Capillary instability of the crystal diameter: response to changed conditions

QUESTION
A model semiconductor crystal of diameter 100 mm is pulled from its melt at 0.3 mm per minute. The interface height is held fixed, and the radius has a small error δR. How does the growth rate s of this error respond if
(a) the pull rate is doubled,
(b) the diameter is raised to 150 mm,
(c) (a) and (b) are made together,
(d) the surface tension of the melt falls by 20 %,
(e) the growth angle falls to zero?
Each change starts from the original state. The height is reset to the new steady value and then held.

Assumed melt parameters: surface tension γ = 0.60 N/m, density ρ = 5500 kg/m³, growth angle α₀ = 10°. Gravity: g = 9.81 m/s². All numbers below belong to this model.

PREMISES AND CONVENTIONS
- R: crystal radius; v: pull rate; h: height of the flat interface above the distant melt surface, whose level is fixed.
- The meniscus is static and axisymmetric, and the melt surface is wide.
- β: angle of the meniscus to the vertical at the crystal edge, positive if the meniscus spreads outward going down.
- α₀: constant angle between meniscus and crystal wall, 0 ≤ α₀ < π/2. New wall therefore leans outward by β − α₀.
- ℓ = √(γ/ρg), with ℓ ≪ R. Results are to leading order in ℓ/R.

RESULT
1. Let θ be the slope angle of the meniscus to the horizontal. The Laplace equation reads
z/ℓ² = −d(cos θ)/dz − (sin θ)/r.
The last term is the hoop curvature.

2. Integrate from z = 0, θ = 0 to z = h, θ = π/2 − β. In the hoop term put r = R and use the planar profile cos θ = 1 − z²/(2ℓ²):
sin β = 1 − h²/(2ℓ²) − J/R,
J = (4ℓ/3)[1 − (1 − h²/(4ℓ²))^(3/2)].

3. Steady cylinder: β = α₀. With ψ = π/4 − α₀/2, the leading-order height is
h₀ = 2ℓ sin ψ, and J = (4ℓ/3)(1 − cos³ψ).

4. At fixed h, differentiate step 2:
δβ = J δR/(R² cos α₀).
A wider crystal has less hoop curvature, so its meniscus spreads further outward.

5. With h fixed, the crystal lengthens at v, so dR/dt = v tan(β − α₀). Linearised, d(δR)/dt = v δβ. Hence δR ∝ exp(st) with

s = C v h₀/R², C = (1 + cos ψ + cos²ψ)/[3 cos ψ (1 + cos ψ)].

C, v and h₀ are positive, so s > 0: at fixed height and pull rate, capillarity alone does not stabilise the diameter.

PREDICTION BY REASONING
(a) The wall angle for a given δR does not depend on v. The same wall is laid down twice as fast: s doubles. The error per pulled length is unchanged, since s/v does not contain v.

(b) Hoop curvature goes as 1/R, so its response to δR goes as 1/R². h₀ and C do not contain R. s falls.

(c) The factor 2 from the pull rate competes with (2/3)² = 4/9 from the radius. The product is 8/9: s falls slightly, although the pull is faster.

(d) h₀ ∝ ℓ ∝ √γ, and C does not contain γ. A lower meniscus has less height over which hoop curvature acts. s falls as √γ.

(e) Write C h₀ = (2ℓ/3) tan(ψ/2) (1 + cos ψ + 1/cos ψ). A smaller α₀ means a larger ψ. Both tan(ψ/2) and cos ψ + 1/cos ψ rise with ψ for 0 < ψ < π/2. s rises.

CALCULATION
Original state:
ℓ = 3.33 mm, h₀ = 4.29 mm, C = 0.580
s = 4.97 × 10⁻⁶ s⁻¹
e-folding time 1/s = 55.9 h
e-folding length v/s = 1010 mm

Changed states (s′ is the new rate):

Change | s′/s | 1/s′ in h
(a) pull rate doubled | 2 | 27.9
(b) larger diameter | 0.444 | 126
(c) both | 0.889 | 62.9
(d) lower surface tension | 0.894 | 62.5
(e) zero growth angle | 1.16 | 48.3

In (e), h₀ rises by the factor 1.10 and C by the factor 1.05; their product is s′/s.

The plot below shows s′/s against the new crystal diameter for the original and the doubled pull rate, with surface tension and growth angle held at their original values. Both curves fall as the crystal widens. The curve for the doubled pull rate meets the level of the original state at a diameter of 141 mm, so at the 150 mm of change (c) it lies slightly below that level.

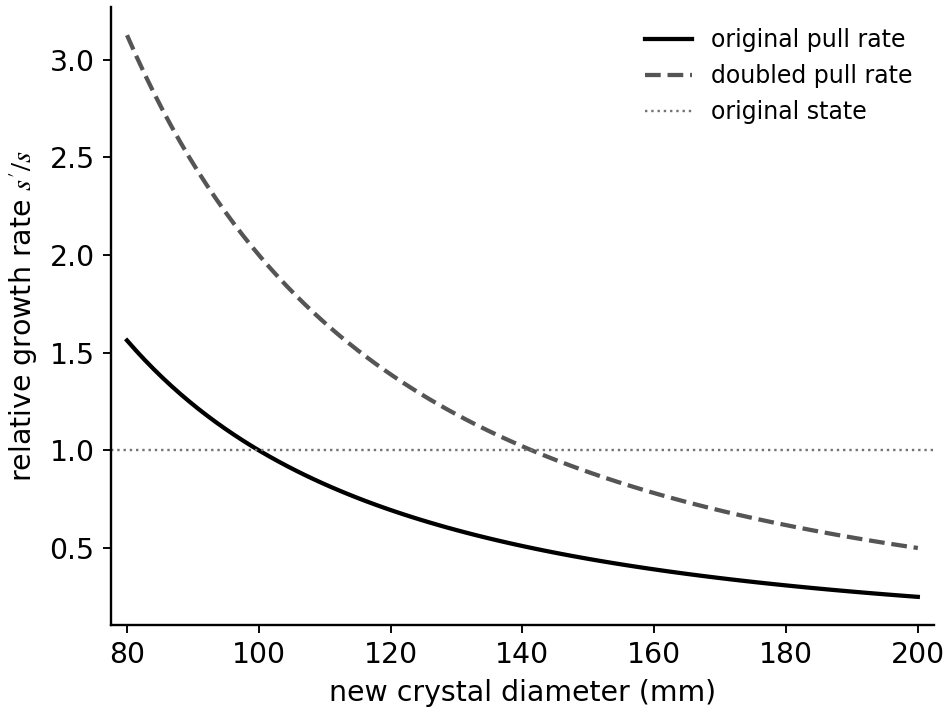

Over a pulled length of 200 mm, a radius error of 1 mm grows to 1.22 mm in the original state. Change (a) gives the same 1.22 mm, reached in half the time. Change (b) gives 1.09 mm.

ANSWER
s rises in (a) and (e) and falls in (b), (c) and (d). None of the five changes reverses its sign.